## Worked problem: a symmetric descent that meets neither product

### Statement

Two cyclopentadiene molecules approach in the endo orientation. The following two-dimensional model describes the descent after the first saddle point. The coordinate $x$ measures progress and is even under the operation that exchanges the two molecules. The coordinate $y$ is odd under it, and its sign tells which of two symmetry-related bonds is shorter. Both are mass-scaled to one common mass $\mu$, so that the kinetic energy is $\mu(\dot x^2+\dot y^2)/2$ and both have the unit of length. All other coordinates are left out. For $x\ge 0$ the potential energy is

$$V(x,y)=f(x)+\tfrac12 g(x)\,y^2+\tfrac14 c\,y^4,$$

$$f(x)=-E_0\left[3\left(\frac xL\right)^2-2\left(\frac xL\right)^3\right],\qquad g(x)=g_0-g_1x .$$

The form of the surface and all its parameters are assumed:

| Parameter | Assumed value |
|---|---|
| $E_0$ | 0.5 eV |
| $L$ | 1.2 Å |
| $g_0$ | 3 eV/Å² |
| $g_1$ | 6.25 eV/Å³ |
| $c$ | 20 eV/Å⁴ |

1. Classify the stationary points on the line $y=0$, and find where the steepest-descent path from the first one ends.
2. Locate the valley-ridge inflection on this path, with its energy and slope.
3. A neighbouring steepest-descent path starts at $x_0=$ 0.12 Å, $y_0=$ 0.01 Å. To first order in $y$, find its distance from the symmetric path at the inflection, and the place where it has regained the distance $y_0$.
4. Find the two products, and decide which of them the neighbouring path reaches.
5. Another proposed route to the dimer has its single highest point at a stationary point T. In a separate model, the energy near T is $V_T-\tfrac12 a\xi^2-\tfrac12 b\eta^2$, with assumed curvature parameters $a=$ 2 eV/Å² and $b=$ 0.5 eV/Å². The route follows the $\xi$ axis through T. Show that its barrier can be lowered, using the points $\xi=\pm d$ with $d=$ 0.2 Å. Assume that the quadratic form holds over the region used and that the route lies below its energy at $\xi=\pm d$ everywhere outside this interval.

### Solution

**1. The symmetric path.** A steepest-descent path solves

$$\frac{d\mathbf q}{d\tau}=-\nabla V(\mathbf q),\qquad \mathbf q=(x,y).$$

The parameter $\tau$ has the unit Å²/eV and is not time. Since $V$ is smooth, one solution passes through each point. Two different descent paths therefore cannot share a nonstationary point, and a path can branch at a stationary point at most.

The same theorem preserves symmetry. Let $\sigma$ be the reflection $y\to-y$. From $V(\sigma\mathbf q)=V(\mathbf q)$ follows $\nabla V(\sigma\mathbf q)=\sigma\nabla V(\mathbf q)$, so $\sigma\mathbf q(\tau)$ is a solution whenever $\mathbf q(\tau)$ is one. If the starting point obeys $\sigma\mathbf q=\mathbf q$, the two solutions coincide, and the whole path stays on $y=0$.

On this line, with $u=x/L$,

$$f'(x)=-\frac{6E_0}{L}\,u(1-u),\qquad f''(x)=-\frac{6E_0}{L^2}(1-2u).$$

The mixed derivative $\partial^2V/\partial x\,\partial y=g'(x)\,y$ vanishes there, so the Hessian is diagonal with entries $f''$ and $g$. The stationary points are:

| Point | $x$ (Å) | $V$ (eV) | $f''$ (eV/Å²) | $g$ (eV/Å²) |
|---|---|---|---|---|
| TS1 | 0 | 0 | −2.08 | 3 |
| TS2 | 1.2 | −0.500 | 2.08 | −4.50 |

Each has one negative curvature, so both are saddles of index one. At TS1 the downhill direction is $x$; at TS2 it is $y$.

Along $y=0$ the descent equation becomes

$$\frac{du}{d\tau}=r\,u(1-u),\qquad r=\frac{6E_0}{L^2},$$

with the solution, for a start at $u_0$ between 0 and 1,

$$u(\tau)=\frac{u_0e^{r\tau}}{1-u_0+u_0e^{r\tau}} .$$

As $\tau\to\infty$, $u\to1$. The steepest-descent path from TS1 towards positive $x$ thus ends at the second saddle, TS2.

**2. The valley-ridge inflection.** At a valley-ridge inflection the gradient is nonzero and the Hessian curvature perpendicular to it passes through zero. On $y=0$ the gradient points along $x$, and the perpendicular curvature is $g(x)$. The conditions are therefore $g=0$ and $f'\ne0$, which give

$$x_v=\frac{g_0}{g_1}= \text{ } $$

0.480 Å, or $u_v=x_v/L=$ 0.400. There

$$f(x_v)=-E_0(3u_v^2-2u_v^3),\qquad f'(x_v)=-\frac{6E_0}{L}u_v(1-u_v),$$

with the values −0.176 eV and −0.600 eV/Å. The slope is nonzero, so this is no stationary point, and by part 1 the path does not branch here. What changes is the shape of the surface across the path: $y=0$ is a valley floor for $x<x_v$ and a ridge for $x>x_v$.

**3. The neighbouring path.** Dividing the two components of the descent equation and keeping the first order in $y$ gives

$$\frac{dy}{dx}=\frac{\partial V/\partial y}{\partial V/\partial x}\simeq\frac{g(x)}{f'(x)}\,y .$$

In terms of $u$ this reads

$$\frac{d\ln y}{du}=-\frac{\kappa(1-u)-\lambda u}{u(1-u)}=-\frac{\kappa}{u}+\frac{\lambda}{1-u},$$

$$\kappa=\frac{g_0L^2}{6E_0},\qquad \lambda=\frac{(g_1L-g_0)L^2}{6E_0}.$$

Both exponents are pure numbers, since eV/Å² times Å² divided by eV has no unit. They are $\kappa=$ 1.44 and $\lambda=$ 2.16. Integration from $u_0=x_0/L=$ 0.100 yields

$$\frac{y}{y_0}=\left(\frac{u_0}{u}\right)^{\kappa}\left(\frac{1-u_0}{1-u}\right)^{\lambda}.$$

Because $f'<0$ between the saddles, $y$ shrinks while $g>0$ and grows once $g<0$. Its minimum lies at the inflection, where

$$y(x_v)=y_0\left(\frac{u_0}{u_v}\right)^{\kappa}\left(\frac{1-u_0}{1-u_v}\right)^{\lambda}$$

equals 0.00326 Å.

The distance $y_0$ is regained at the root $u_r>u_v$ of

$$\kappa\ln\frac{u_0}{u_r}+\lambda\ln\frac{1-u_0}{1-u_r}=0 .$$

There is one such root, because the left side is negative at $u_v$, then rises steadily and diverges as $u_r\to1$. Numerically $u_r=$ 0.769, or $x_r=Lu_r=$ 0.923 Å. The inflection marks the start of the divergence; the paths are as far apart as at the start only at $x_r$.

$x$ runs from the starting point $x_0=$ 0.12 Å to just beyond $x_r$ in the plot of the first-order distance $y$, with $y_0=$ 0.01 Å and the surface parameters held at their assumed values. The curve falls to its minimum at the inflection $x_v$, then rises and crosses the level $y_0$ again at $x_r$.

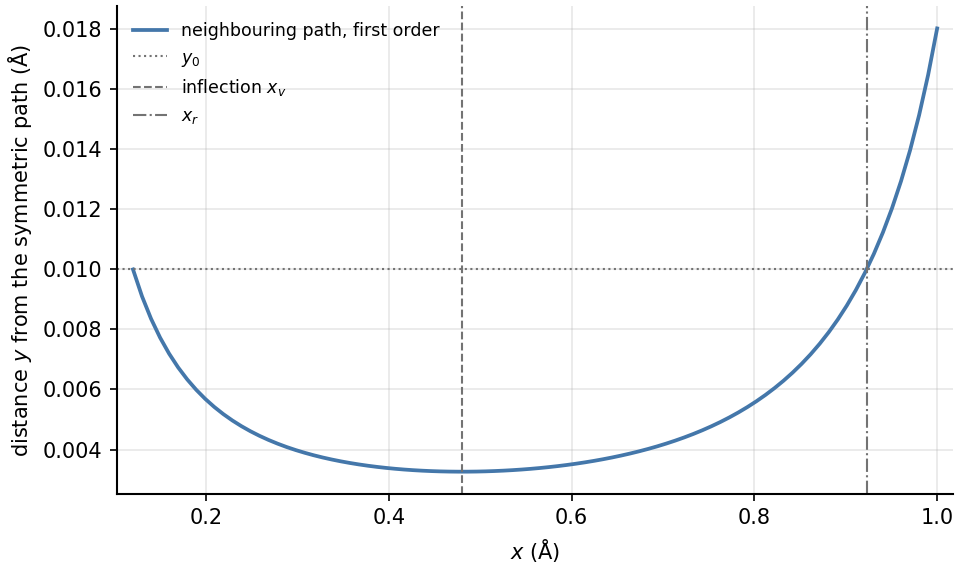

**4. The products.** Away from the symmetry line, $\partial V/\partial y=0$ requires $y^2=-g/c$, hence $x>x_v$. The other condition, $\partial V/\partial x=f'-\tfrac12g_1y^2=0$, then becomes

$$u(u-1)=\beta(u-u_v),\qquad \beta=\frac{g_1^2L^2}{12\,cE_0}.$$

At $u=u_v$ the left side is negative and the right side is zero. One root therefore lies below $u_v$ and is discarded. The other is

$$u_P=\tfrac12\left[1+\beta+\sqrt{(1+\beta)^2-4\beta u_v}\right].$$

With $\beta=$ 0.469 it gives $x_P=$ 1.59 Å and $y_P=\pm\sqrt{(g_1x_P-g_0)/c}$, of magnitude 0.590 Å. Call these points P₊ and P₋.

To show that they are minima, complete the square:

$$V=W(x)+\frac c4\left(y^2+\frac gc\right)^2,\qquad W(x)=f(x)-\frac{g(x)^2}{4c}.$$

The derivative $W'=(6E_0/L)[u(u-1)-\beta(u-u_v)]$ changes from negative to positive at $u_P$, so $W$ has a minimum there, and the square vanishes. The energy is $V_P=W(x_P)=$ −0.909 eV.

Now follow the neighbouring path with the full potential:

- It cannot cross $y=0$, by uniqueness. At $x=0$ with $y>0$ the flow has $dx/d\tau=\tfrac12g_1y^2>0$. The path therefore stays in the region $x>0$, $y>0$.
- It stays bounded. Its energy falls, $V\ge W(x)$, and $W\to\infty$ as $x\to\infty$ because the cubic term of $f$ outgrows $g^2$. With $x$ bounded, the quartic term bounds $y$.
- A bounded descent path on a surface with isolated stationary points converges to one of them. TS1 is excluded because the starting energy is already below zero. TS2 is excluded because near it $g+cy^2<0$, so that $y$ grows.

What remains is P₊. A start at $-y_0$ leads to P₋ by reflection.

TS2 is the pass between the products. Any continuous path from P₊ to P₋ within $x\ge0$ crosses $y=0$, where $V=f(x)\ge-E_0$, with equality at TS2. The barrier is $-E_0-V_P=$ 0.409 eV.

**5. The Murrell–Laidler rule.** The point T has two negative curvatures, $-a$ and $-b$, so its index is two. Replace the segment from $\xi=-d$ to $\xi=d$ by the half-ellipse

$$\xi=-d\cos\theta,\qquad \eta=d\sqrt{\frac ab}\,\sin\theta,\qquad 0\le\theta\le\pi .$$

Along it,

$$V-V_T=-\tfrac12ad^2\cos^2\theta-\tfrac12ad^2\sin^2\theta=-\tfrac12ad^2 .$$

The detour reaches $\eta=$ 0.400 Å at its widest. Its energy is constant and lies 40.0 meV below $V_T$. Since the rest of the route is lower still, the barrier has fallen by this amount.

The argument extends to any nondegenerate stationary point of index $m\ge2$ that is the single highest point of a path. By the Morse lemma there are local coordinates with

$$V=V_T-|\mathbf p|^2+|\mathbf z|^2,$$

where $\mathbf p$ has $m$ components. Choose points on the path just before and just after T. Both have $V<V_T$, hence $\mathbf p\ne0$. Shrinking $\mathbf z$ to zero at each of them lowers $V$. The two resulting points can be joined within $\mathbf z=0$ without passing $\mathbf p=0$, because for $m\ge2$ the space of $\mathbf p$ without its origin is connected. The new path stays below $V_T$. For $m=1$ this space falls into two separate halves, and the construction is not available.

### Result

On the model surface the steepest-descent path from TS1 runs through the valley-ridge inflection at $x_v=$ 0.480 Å without branching and ends at TS2. The path displaced to positive $y$ ends at P₊, its mirror image at P₋. The route over the index-two point T can be replaced by one whose barrier is 40.0 meV lower.